SOLUTION KEY: EMISSION DURING THE READ, THE TERM LEFT OUT OF THE FIRST-READ FORMULA

Problem

A string in a three-dimensional charge-trap array has identical, independent electron traps in its polysilicon channel. It is read periodically: each cycle has a read of length w and then an idle time T. The mean trap occupancy is f, with f = 1 for filled traps. Empty traps fill with time constant τc during the read, and filled traps empty with time constant τe during the idle time. No capture takes place in the idle time. In the periodic state the occupancy just before a read is

f₀ = exp(−T/τe) [1 − exp(−w/τc)] / [1 − exp(−T/τe − w/τc)].

A trapped electron raises the threshold voltage, and the threshold is linear in f. It is sensed at the start of the read, before f has changed. The first-read shift D is the threshold with all traps filled minus the threshold sensed, so D = V₁(1 − f₀), where V₁ is the threshold difference between filled and empty traps.

(a) Derive f₀ and find where emission during the read has been left out. (4 marks)
(b) Restore this emission and find the new periodic occupancy. (4 marks)
(c) Derive the first correction to f₀ and to D. (6 marks)
(d) Evaluate it for a hot block at 85 °C. (4 marks)
(e) Compare with the same block at 25 °C and explain the trend. (4 marks)
(f) Find the error in τe when it is inferred from D with the uncorrected formula. (3 marks)

Notation used throughout:
x = w/τc, a = exp(−x), u = T/τe, b = exp(−u), ε = τc/τe.
All times are positive, so a and b lie between 0 and 1.

Solution to (a)

During the read the stated model has

df/dt = (1 − f)/τc.

The empty fraction 1 − f therefore decays by the factor a, and the occupancy at the end of the read is

f₁ = 1 − (1 − f₀)a.

During the idle time df/dt = −f/τe, which gives f₀ = b f₁ in the periodic state. Substitution gives

f₀ = b(1 − a + a f₀), hence f₀ = b(1 − a)/(1 − ab).

This is the stated formula. A deviation from f₀ is multiplied by ab < 1 in each cycle, so the periodic state is reached from any starting occupancy. The empty fraction before the read is

S₀ = 1 − f₀ = (1 − b)/(1 − ab), and D = V₁S₀.

The assumption enters in the first equation. A filled trap can emit in the idle time, but the read equation has no term −f/τe. The omission fixes both the level towards which f moves, namely 1, and the rate of approach, namely 1/τc.

Solution to (b)

Take the emission time during the read to be the same τe as in the idle time. A marker λ multiplies the restored term: λ = 0 is the stated model and λ = 1 is the model with emission.

df/dt = (1 − f)/τc − λf/τe = [1 − (1 + λε)f]/τc

The right-hand side vanishes at the level g = 1/(1 + λε). The distance from g decays during the read by the factor

A = exp[−(1 + λε)x],

so that f₁ = g + (F − g)A, where F is the new occupancy before the read. The idle step is unchanged, F = b f₁, and therefore

F = b g (1 − A)/(1 − bA).

For λ = 0 we have g = 1 and A = a, and F returns to f₀.

Solution to (c)

The marker appears in the read step alone, so b stays fixed in the expansion. The logarithm of F is

ln F = ln b − ln(1 + λε) + ln(1 − A) − ln(1 − bA).

With dA/dλ = −εxA, the derivative at λ = 0 is

d(ln F)/dλ = −ε + εxa/(1 − a) − εxab/(1 − ab).

The last two terms combine, because

1/(1 − a) − b/(1 − ab) = (1 − b)/[(1 − a)(1 − ab)] = S₀/(1 − a).

Setting λ = 1 in the first-order term gives the correction

δf = −ε f₀ B, with B = 1 − x a S₀/(1 − a).

The 1 in B comes from the lower level g, which reduces the occupancy. The second term comes from the faster approach to that level, which partly offsets the reduction.

Check by counting lost electrons. To first order the change δ(t) of the occupancy obeys, during the read,

dδ/dt = −δ/τc − f(t)/τe, with f(t) = 1 − S₀ exp(−t/τc).

An electron lost at time t leaves an empty trap, and the fraction exp[−(w − t)/τc] of such traps is still empty at the end of the read. The accumulated loss is

J = ∫₀ʷ [f(t)/τe] exp[−(w − t)/τc] dt = ε[(1 − a) − x a S₀].

Periodicity requires δf = b(a δf − J), so δf = −bJ/(1 − ab). Inserting J reproduces −ε f₀ B.

The integrand of J is positive, so B > 0; the subtracted term in B is positive, so B < 1. Emission during the read thus lowers the occupancy before the next read, and it raises the first-read shift by

δD = V₁ ε f₀ B.

Two limits follow at fixed u. For a long read, x → ∞, the product xa vanishes and B → 1, so δf → −εb: the lower level g accounts for the whole correction. For a short read, x → 0, both xa/(1 − a) and S₀ tend to 1, so B → 0.

Solution to (d)

The cycle has w = 20 µs and T = 100 µs. The model uses these assumed parameters:

capture time τc = 10 µs, the same at both temperatures;
emission time τe = 3 ms at 25 °C;
activation energy of emission Ea = 0.5 eV;
full threshold difference V₁ = 100 mV.

The emission time is assumed to follow, with absolute temperature Θ and Θr the absolute temperature at 25 °C,

τe(Θ) = τe(Θr) exp[(Ea/kB)(1/Θ − 1/Θr)].

At 85 °C this gives τe = 115 µs, and the dimensionless quantities are

x = 2, u = 0.869, ε = 0.0869,
a = 0.135, b = 0.420.

The stated formula then gives

f₀ = 0.385, S₀ = 0.615, D = 61.5 mV.

With B = 0.807, the first correction is

δf = −0.0270,
δD = 2.70 mV,
δD/D = 4.38 %.

The full expression from (b) gives F = 0.359, a change of −0.0254 from f₀. The corresponding shift is 64.1 mV. The first-order term has the right sign and overstates the size of the change by 6.38 %.

In this model, leaving out emission during the read therefore understates the first-read shift of the hot block.

Solution to (e)

At 25 °C the same cycle has ε = 0.00333 and u = 0.0333. The results are

f₀ = 0.962, D = 3.77 mV,
δf = −0.00317, δD = 0.317 mV,
δD/D = 8.40 %.

The correction in millivolts is larger at 85 °C than at 25 °C, yet it is a smaller fraction of the shift. To see why, divide δD by D and use ε = (τc/T)u:

δD/D = ε f₀ B/S₀ = (τc/T)(1 − a) B u/(eᵘ − 1).

Shorten τe at fixed τc, w and T, so that u rises. The factor u/(eᵘ − 1) falls. The empty fraction S₀ rises, because

dS₀/db = −(1 − a)/(1 − ab)² < 0

and b falls. A larger S₀ means a smaller B. Both variable factors fall, and so does their product.

In the opposite limit of slow emission, u → 0, S₀ → 0 and B → 1, which leaves

δD/D → (τc/T)(1 − a) = 8.65 %.

The emission time has dropped out. Slow emission makes the shift itself small, and it makes the correction small in the same proportion. A long τe is therefore no sufficient reason to drop emission during the read from a calculation of D; the first-order fraction is small for every τe if τc(1 − a) is much smaller than T.

The full expression from (b) keeps the order of the two temperatures: the fractional increase of D is 4.12 % at 85 °C and 8.38 % at 25 °C.

The first-order fraction δD/D is compared here with the fractional increase of D from the full expression, as the temperature rises from 25 to 85 °C with w = 20 µs, T = 100 µs, τc = 10 µs and the emission parameters of (d) held fixed. Both curves fall with temperature and stay below the slow-emission limit. They nearly coincide at 25 °C, while at 85 °C the first-order curve lies visibly above the full one.

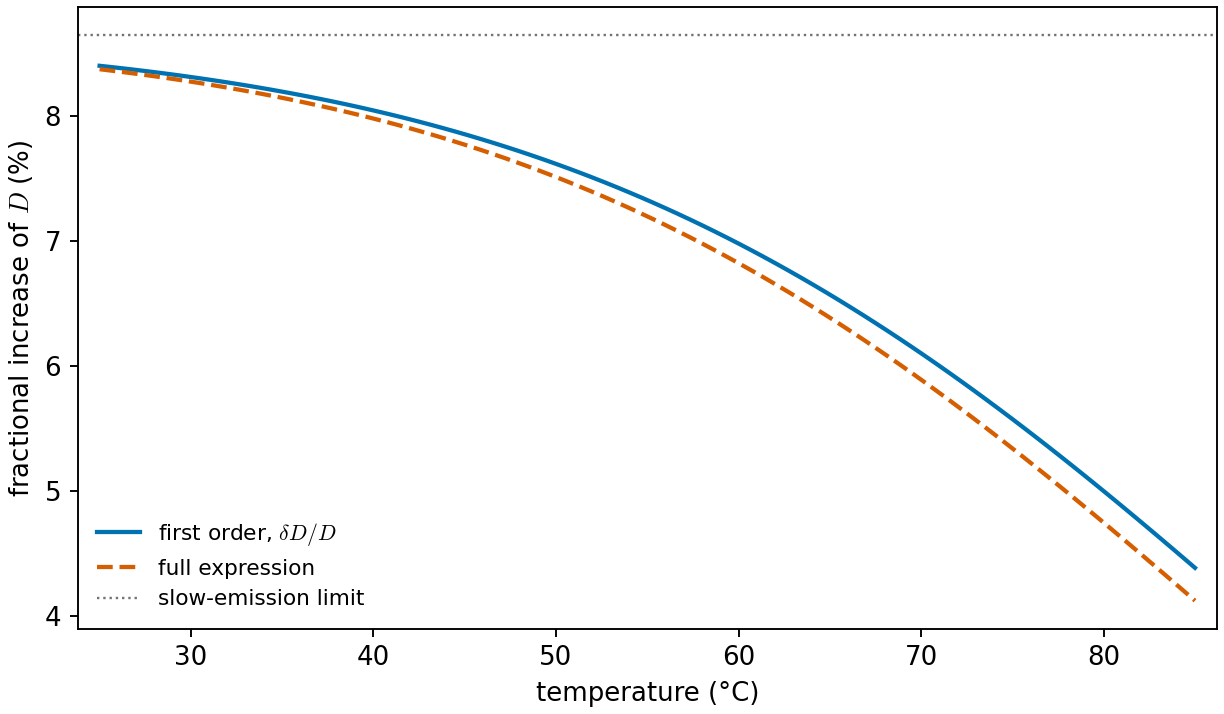

Solution to (f)

Let S = D/V₁ be the empty fraction obtained from the shift. Solving the uncorrected relation S = (1 − b)/(1 − ab) for b gives

b = (1 − S)/(1 − aS), and the inferred time is τe′ = −T/ln b.

For the hot block, the model with emission during the read produces S = 1 − F = 0.641. The uncorrected formula turns this into

τe′ = 107 µs,

whereas the value put into the model was 115 µs. The inferred time is too short by 6.91 %. The sign follows from (e): S₀ rises when b falls, so the uncorrected formula accounts for the extra empty traps by a smaller b, which means faster emission in the idle time. The electrons in question were lost during the read.

Final result

With emission at the same rate during the read and the idle time, the first correction is

δf = −(τc/τe) f₀ [1 − x a S₀/(1 − a)], δD = −V₁ δf.

For the model block at 85 °C it adds 2.70 mV to a first-read shift of 61.5 mV.